\section*{Critical concentration gradient for nucleation of an intermediate phase}

\subsection*{Problem}

A model amorphous Ti--Si layer of thickness $L$ lies between Ti and Si. Let $c$ be the atomic fraction of Si and $x$ the coordinate normal to the layer. A crystalline silicide may nucleate inside the layer.

Premises:
\begin{itemize}
\item The profile is linear, with assumed end values $c_1=0.3$ and $c_2=0.7$ at every $L$.
\item The embryo is a cube of side $2r$ with two faces normal to $x$. It forms without redistribution: each slice keeps its local $c$.
\item Both phases have the same atomic density; there is no strain energy.
\item All faces have the same interfacial energy, assumed $\gamma=0.9\ \mathrm{eV/nm^2}$.
\item The Gibbs energy per volume, crystal minus amorphous phase, is
\begin{equation}
g_{\rm cr}(c)-g_{\rm am}(c)=-\Delta g+\tfrac12 g_2\,(c-c_0)^2 ,
\end{equation}
with assumed $c_0=0.5$, driving force $\Delta g=3\ \mathrm{eV/nm^3}$ and excess curvature $g_2=600\ \mathrm{eV/nm^3}$.
\end{itemize}

Tasks:
\begin{enumerate}
\item[(a)] Find the gradient above which nucleation is forbidden, and the gradient above which an embryo is at best metastable. Convert both to thicknesses.
\item[(b)] Classify layers with $L=4$, $5$ and $8$ nm.
\item[(c)] Find the nucleation barriers where they exist.
\end{enumerate}

\subsection*{Solution}

\paragraph{Energy of the embryo.} Put $x=0$ where $c=c_0$; here this is the mid-plane. Write $c'=(c_2-c_1)/L$. A cube centred at $x=z$ has area $24r^2$ and cross-section $4r^2$, so
\begin{align}
\Delta G&=24\gamma r^2+4r^2\int_{-r}^{r}\left[-\Delta g+\tfrac12 g_2c'^2(x+z)^2\right]dx\\
&=24\gamma r^2-8\Delta g\,r^3+\tfrac43 g_2c'^2r^5+4g_2c'^2r^3z^2 .
\end{align}
In the integral $x$ is measured from the cube centre. The last term is non-negative, so the centred cube, $z=0$, has the lowest energy at given $r$.

\paragraph{Scaling.} Set
\begin{equation}
r=\frac{\gamma}{\Delta g}\,u,\qquad k=\frac{g_2c'^2\gamma^2}{\Delta g^3}.
\end{equation}
Both $u$ and $k$ are pure numbers. Then
\begin{equation}
\Delta G=\frac{\gamma^3}{\Delta g^2}\,\Phi(u),\qquad \Phi=24u^2-8u^3+\tfrac43ku^5 .
\end{equation}
The scales are $\gamma/\Delta g=0.300$ nm and $\gamma^3/\Delta g^2=0.0810$ eV.

\paragraph{Forbidden nucleation.} The slope is
\begin{equation}
\Phi'(u)=u\,F(u),\qquad F=48-24u+\tfrac{20}{3}ku^3 .
\end{equation}
For $u>0$, $F$ is convex with its minimum at $u^2=6/(5k)$:
\begin{equation}
F_{\min}=48-16\sqrt{6/(5k)} .
\end{equation}
If $k>2/15$, $F_{\min}>0$: $\Delta G$ rises at every size and no centred embryo can lower its energy by growing. If $k<2/15$, $F$ has two positive roots $u_1<u_2$: a barrier at $u_1$, a minimum at $u_2$.

\paragraph{Metastability.} The sign of $\Phi$ is that of
\begin{equation}
\Phi/u^2=24-8u+\tfrac43ku^3 ,
\end{equation}
whose minimum, at $u^2=2/k$, is $24-\tfrac{16}{3}\sqrt{2/k}$. It is negative if and only if $k<8/81$. For $8/81<k<2/15$ the embryo at $u_2$ therefore has $\Delta G>0$: it is metastable.

\paragraph{(a) Thresholds.}
\begin{equation}
\boxed{\;g_2c'^2>\frac{2\Delta g^3}{15\gamma^2}\ \text{(forbidden)},\qquad
\frac{8\Delta g^3}{81\gamma^2}<g_2c'^2<\frac{2\Delta g^3}{15\gamma^2}\ \text{(metastable)}\;}
\end{equation}
The critical gradients are
\begin{align}
c'_{\rm f}&=\sqrt{\frac{2\Delta g^3}{15g_2\gamma^2}}=0.0861\ \mathrm{nm^{-1}},\\
c'_{\rm m}&=\sqrt{\frac{8\Delta g^3}{81g_2\gamma^2}}=0.0741\ \mathrm{nm^{-1}}.
\end{align}
With $L=(c_2-c_1)/c'$,
\begin{equation}
L_{\rm f}=4.65\ \mathrm{nm},\qquad L_{\rm m}=5.40\ \mathrm{nm}.
\end{equation}

\paragraph{(b), (c) Three layers.} Compute $k$ from $c'$, solve $F(u)=0$, and insert the roots in $\Delta G$. Subscript 1 marks the barrier, 2 the minimum.

\begin{center}
\begin{tabular}{ccccccl}
$L$ (nm) & $k$ & $r_1$ (nm) & $\Delta G_1$ (eV) & $r_2$ (nm) & $\Delta G_2$ (eV) & embryo\\ \hline
$4$ & $0.180$ & -- & -- & -- & -- & forbidden\\
$5$ & $0.115$ & $0.750$ & $3.24$ & $1.17$ & $2.35$ & metastable\\
$8$ & $0.0450$ & $0.636$ & $2.77$ & $2.31$ & $-49.0$ & $\Delta G_2<0$
\end{tabular}
\end{center}

Both cubes of side $2r_2$ fit inside their layers.

\paragraph{Check.} At $c'=0$, $F=0$ gives $u=2$ and $\Phi=32$, so the barrier is $32\gamma^3/\Delta g^2=2.59$ eV. Both barriers in the table are higher, and the thinner layer has the higher one. In this model, thickening the layer first permits a metastable embryo at $L_{\rm f}$, then one with $\Delta G<0$ at $L_{\rm m}$.

The minimum beyond the barrier just touches $\Delta G=0$ at $L=L_{\rm m}$, lies above zero at $L=5$ nm, and has merged with the barrier into a level inflection at $L=L_{\rm f}$. The curves give $\Delta G$ of a centred cube against its half side $r$, with $\gamma=0.9\ \mathrm{eV/nm^2}$, $\Delta g=3\ \mathrm{eV/nm^3}$, $g_2=600\ \mathrm{eV/nm^3}$ and the end values $c_1=0.3$ and $c_2=0.7$ held fixed.

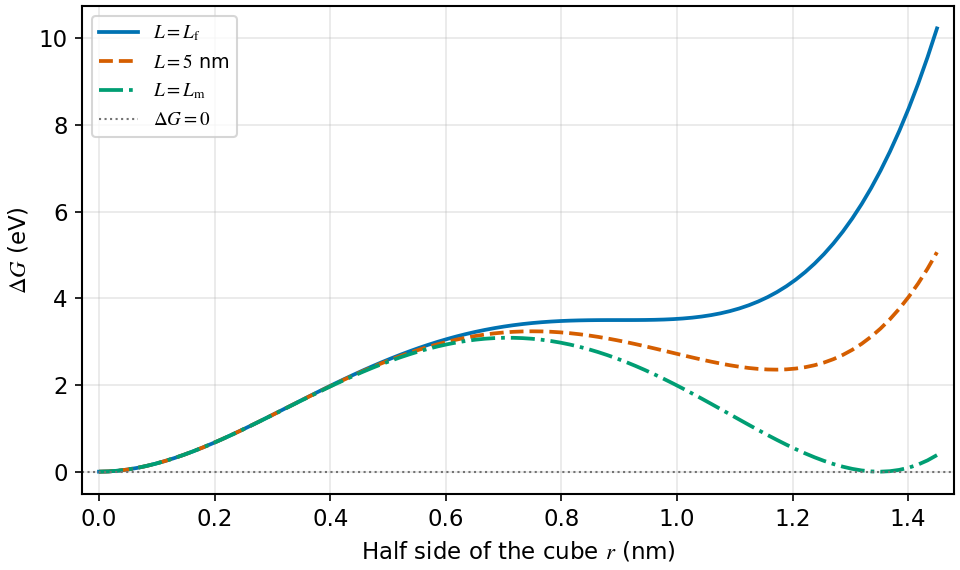

